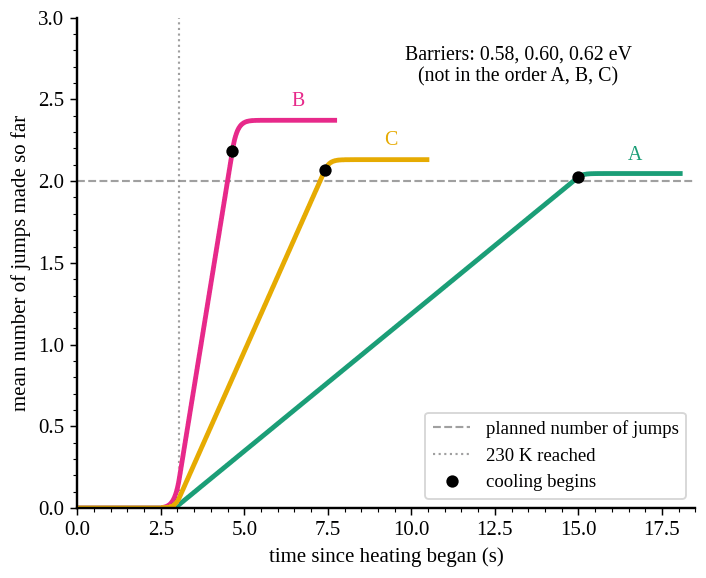

Follow one adatom on the yellow curve, C. It sits on a square-lattice metal surface, with model parameters roughly those of nickel on Ni(100). It is heated from 77 K at 50 K/s, held at 230 K, then cooled at the same speed. A single atom jumps in whole steps at random times; the curve is the average over many such runs.

**1. Read the slope as a rate.** For the first few seconds the atom warms but hardly moves. From the dotted line to the black dot the temperature is constant, and the curve is straight. The hold was timed to give two jumps. It lasts from about 3.1 to 7.4 s, so the rate is $2/4.3 \approx 0.47$ per second.

**2. Use the slopes to assign the barriers.** All three systems share one prefactor, so a steeper straight section means a lower barrier. That is enough to match the three listed values to the letters. The spacing can be checked too. Curve A's hold lasts about 11.9 s, and the barriers of A and C therefore differ by

$$k_BT\ln\frac{11.9}{4.3} \approx 0.0198\ \text{eV}\times 1.02 \approx 0.02\ \text{eV}.$$

**3. Read the plateau as a total.** Our atom ends above the dashed line, with about 0.13 jumps more than planned. These belong to the ramps. Look at the height of the black dot: it lies about midway between the dashed line and the plateau, so heating and cooling contribute equally.

**4. Turn the excess into time.** At the hold rate, 0.13 jumps take $0.13/0.47 \approx 0.28$ s. The two ramps last about 6 s together, yet they count as less than a third of a second at 230 K. The reason is the exponential: near the top, the rate drops by a factor $e$ when the temperature falls by

$$\frac{k_BT^2}{E} \approx 7.6\ \text{K},$$

with $E \approx 0.6$ eV. At 50 K/s this takes 0.15 s, once on each side of the hold.

Repeat steps 1 and 3 for the magenta curve. Its excess is much larger, but dividing by its own rate gives nearly the same time. The ramps add an almost fixed piece of hot time, and what differs is how much an atom can do with it.

**5. Carry the excess into the analysis.** Suppose you ignore the ramps and divide all the jumps by the hold time alone. The rate then comes out too high by the plateau height divided by two. Read that factor for B and for A.

At lower hold temperatures the holds are longer and the ramps matter less, so the error tilts the Arrhenius line and raises the fitted barrier. For holds between 205 and 230 K, each timed for two jumps, the shift is about 25 meV at 0.58 eV but only 3 meV at 0.62 eV. A true difference of 40 meV shrinks to about 18 meV, so each system needs its own ramp correction.